Dear colleague,

A liner that grows equally fast everywhere in a via narrows the channel that feeds it. The four problems below turn this into a minimum plating time, and a fifth applies it to your via of 50 µm diameter and 300 µm depth, plated as a thick hollow liner.

**Premises and conventions.** The via is a straight circular cylinder with initial radius $R_0$ and initial depth $L>R_0$. At time $t$ the open channel has radius $R$ and depth $h$. The coordinate $z$ runs from the mouth, $z=0$, to the floor, $z=h$. Metal ions move by diffusion alone, with constant diffusivity $D$, and their concentration $c$ depends on $z$ but not on the radial position. The bath holds $c=c_0$ at the mouth. The deposit has molar volume $\Omega$. I take the profile as steady at each instant, and leave out ion storage in the channel and the flow of displaced liquid.

Conformal growth means that wall and floor advance at the same speed $v=-dR/dt>0$. This uniform speed is imposed, and the surface reaction is taken to sustain it at any positive concentration.

## Problem 1: What concentration reaches the floor?

Find $c(z)$ for given $R$, $h$ and $v$.

**Solution.** Growth at speed $v$ consumes $v/\Omega$ moles per unit area and time. A slice of thickness $dz$ has wall area $2\pi R\,dz$ and cross-section $\pi R^2$. Its balance is

$$\pi R^2 D\,c''=\frac{2\pi R\,v}{\Omega}\quad\Rightarrow\quad c''=\frac{2v}{\Omega D R}.$$

The floor also consumes ions, so $-D\,c'(h)=v/\Omega$. One integration from the floor upwards gives

$$c'(z)=-\frac{v}{\Omega D}\left[1+\frac{2(h-z)}{R}\right].$$

A second integration, from the mouth with $c(0)=c_0$, gives

$$c(z)=c_0-\frac{v}{\Omega D}\left[z+\frac{2hz-z^2}{R}\right].$$

The slope is negative all the way down, so the floor has the lowest concentration:

$$c(h)=c_0-\frac{v}{\Omega D}\left(h+\frac{h^2}{R}\right).$$

The term $h^2/R$ comes from the wall's consumption and the term $h$ from the floor's. As a check, the inflow at the mouth is $-\pi R^2D\,c'(0)=(v/\Omega)(2\pi Rh+\pi R^2)$, which is the consumption of wall and floor together.

## Problem 2: How fast may the liner grow?

Find the largest speed for which the floor concentration does not become negative, and the resulting bound on the plating time.

**Solution.** Setting $c(h)=0$ gives the depletion limit

$$v_{\max}=\frac{\Omega D c_0}{h+h^2/R}=\frac{\Omega D c_0\,R}{h(h+R)}.$$

Every run without depletion has $v\le v_{\max}$. Since $dt=-dR/v$, narrowing the channel from $R_0$ to $r$ takes at least

$$T(r)=\int_r^{R_0}\frac{dR}{v_{\max}}=\frac{1}{\Omega D c_0}\int_r^{R_0}\left(\frac{h^2}{R}+h\right)dR .$$

A run that follows $v_{\max}$ at every radius attains this time. A run that keeps the floor concentration above zero throughout takes longer.

## Problem 3: What if the depth stays constant?

Evaluate the bound with the diffusion length held at $h=L$.

**Solution.** With $L$ constant, the first term integrates to a logarithm and the second to a difference:

$$T_L(r)=\frac{L^2\ln(R_0/r)+L(R_0-r)}{\Omega D c_0}.$$

The logarithm has a direct origin. For $R\ll L$ the limit becomes $v_{\max}\approx\Omega D c_0R/L^2$, so the permitted speed falls in proportion to the radius that remains. The radius then decays exponentially, with time constant $L^2/(\Omega D c_0)$.

This calculation counts the metal consumed by the floor but does not let the floor rise. The next problem removes that inconsistency.

## Problem 4: What does the rising floor change?

Let the floor rise with the deposit, while the plane of the mouth, including the liner's rim, receives no metal. Find the minimum time and its behaviour as $r\to0$.

**Solution.** The floor has risen by the liner thickness $R_0-R$, so

$$h=L-(R_0-R)=H+R,\qquad H=L-R_0>0.$$

The integrand of Problem 2 becomes

$$\frac{(H+R)^2}{R}+H+R=\frac{H^2}{R}+3H+2R,$$

and the minimum time is

$$\boxed{T(r)=\frac{H^2\ln(R_0/r)+3H(R_0-r)+R_0^2-r^2}{\Omega D c_0}}$$

Two consequences follow.

- **The constant-depth formula is an upper estimate of the minimum time.** The integrand $h^2/R+h$ increases with $h$, and $h\le L$. Hence $T(r)\le T_L(r)$.
- **Closure takes infinite time in this model.** All terms of $T(r)$ are nonnegative, so $T(r)\ge H^2\ln(R_0/r)/(\Omega D c_0)$. The right side grows without bound as $r\to0$. The rising floor reduces the coefficient of the logarithm from $L^2$ to $(L-R_0)^2$, but does not remove the divergence.

The divergence is slow. Halving the radius from $R$ to $R/2$ takes

$$\Delta T=\frac{H^2\ln2+\tfrac32HR+\tfrac34R^2}{\Omega D c_0},$$

which tends to the constant $H^2\ln2/(\Omega D c_0)$. Any chosen radius $r>0$ is therefore reached in finite time, while each further halving costs at least this constant.

## Problem 5: What does your hollow liner cost?

Your via starts with $R_0=$ 25 µm. Plate it until the channel radius is 10 µm. Find the minimum time and the current programme, and compare the cost of continuing to a radius of 1 µm.

**Solution.** I use a model bath and a model metal with assumed parameters: $D=$ 5 × 10⁻¹⁰ m²/s, $c_0=$ 1000 mol/m³, $\Omega=$ 7 cm³/mol and ion charge number $n=$ 2. All times, speeds and currents below are results of this model.

The liner is 15 µm thick at the stopping point, and the remaining channel is 285 µm deep. With $H=$ 275 µm, the formula of Problem 4 gives

$T=$ 6.52 h.

The constant-depth formula of Problem 3 gives 6.90 h, which is larger, as the inequality requires.

**Current programme.** If all the current deposits metal, each mole of metal takes $n$ moles of electrons. The current density on the growing surface is then $i=nFv/\Omega$, with $F$ the Faraday constant, and its depletion limit is

$$i_{\max}=\frac{nFDc_0\,R}{h(h+R)}.$$

| Channel radius | Largest growth speed | Largest current density |
|---|---|---|
| 25 µm | 3.23 µm/h | 2.47 mA/cm² |
| 10 µm | 1.50 µm/h | 1.15 mA/cm² |

The current density refers to the area of wall and floor at that moment, so the total current must also follow the shrinking area $2\pi Rh+\pi R^2$.

Suppose you prefer one constant growth speed. The derivative of $H^2/R+3H+2R$ is $2-H^2/R^2$, which is negative for $R<H/\sqrt2$. Your whole run lies in that range, so the permitted speed falls steadily as the channel narrows, and the last radius sets the constant speed. The run then takes 10.0 h. Lowering the speed along $v_{\max}$ saves 3.49 h.

**Where to stop.** Compare the two stages by time and by the share of the original cross-section they fill, at a level above the final floor:

| Stage | Minimum time | Cross-section filled |
|---|---|---|
| 25 µm to 10 µm | 6.52 h | 84 % |
| 10 µm to 1 µm | 14.4 h | 15.8 % |

The second stage takes more than twice as long as the first and fills a smaller share. Beyond it, each halving of the radius costs more than 4.16 h, and the channel is still open. Under these premises the thick hollow liner has a finite minimum plating time, whereas complete conformal closure without depletion has none.

The minimum time keeps climbing as the final radius shrinks, nearly in a straight line on the logarithmic radius axis, and the constant-depth estimate $T_L(r)$ lies above $T(r)$ throughout. Both times are plotted against the final channel radius $r$ for your via, with $R_0=$ 25 µm, $L=$ 300 µm and the assumed bath and metal parameters held fixed. The vertical lines mark the ends of the two stages, at 10 µm and 1 µm.

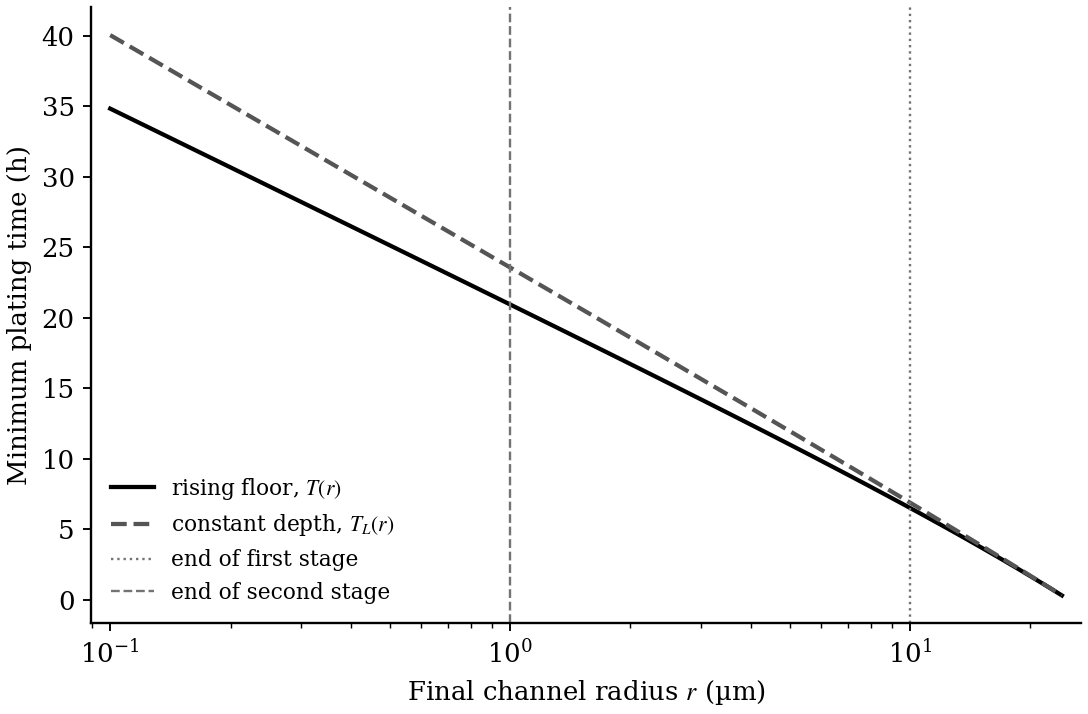

